# Identifying an atom from its doublet curve

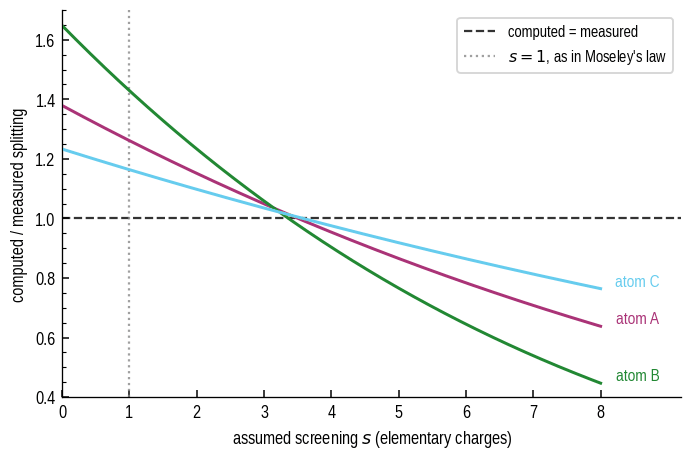

**Exercise.** The figure compares measured Kα doublet splittings with the 2p$_{3/2}$–2p$_{1/2}$ splitting of a one-electron Dirac atom with a point nucleus of charge number $q=Z-s$. For this model,

$$\delta\approx\frac{R\alpha^2}{16}\,q^4\left(1+\tfrac58\alpha^2q^2\right),\qquad R=13.606\ \text{eV}.$$

Each curve was divided by one fixed measured splitting. Find the atomic number of atom B and its measured splitting in eV.

**Solution.** The unknown divisor cancels in a ratio of two heights on the same curve. The green curve gives about 1.65 at $s=0$ and 0.45 at $s=8$. To leading order,

$$\frac{Z}{Z-8}=\left(\frac{1.65}{0.45}\right)^{1/4}=1.384,\qquad Z=28.8 .$$

The relativistic bracket contributes a factor of 1.013 to the height ratio. Dividing it out gives $Z=29.1$. A misreading of 0.01 at the right end shifts this by about 0.4, so atom B is copper, $Z=29$.

The height now supplies the energy scale. At $s=0$ the formula gives $\delta=32.9$ eV, so the measured splitting is

$$\frac{32.9\ \text{eV}}{1.65}\approx20\ \text{eV}.$$

To check, read $s$ where the green curve meets the dashed line and insert $q=29-s$: the formula returns the same energy.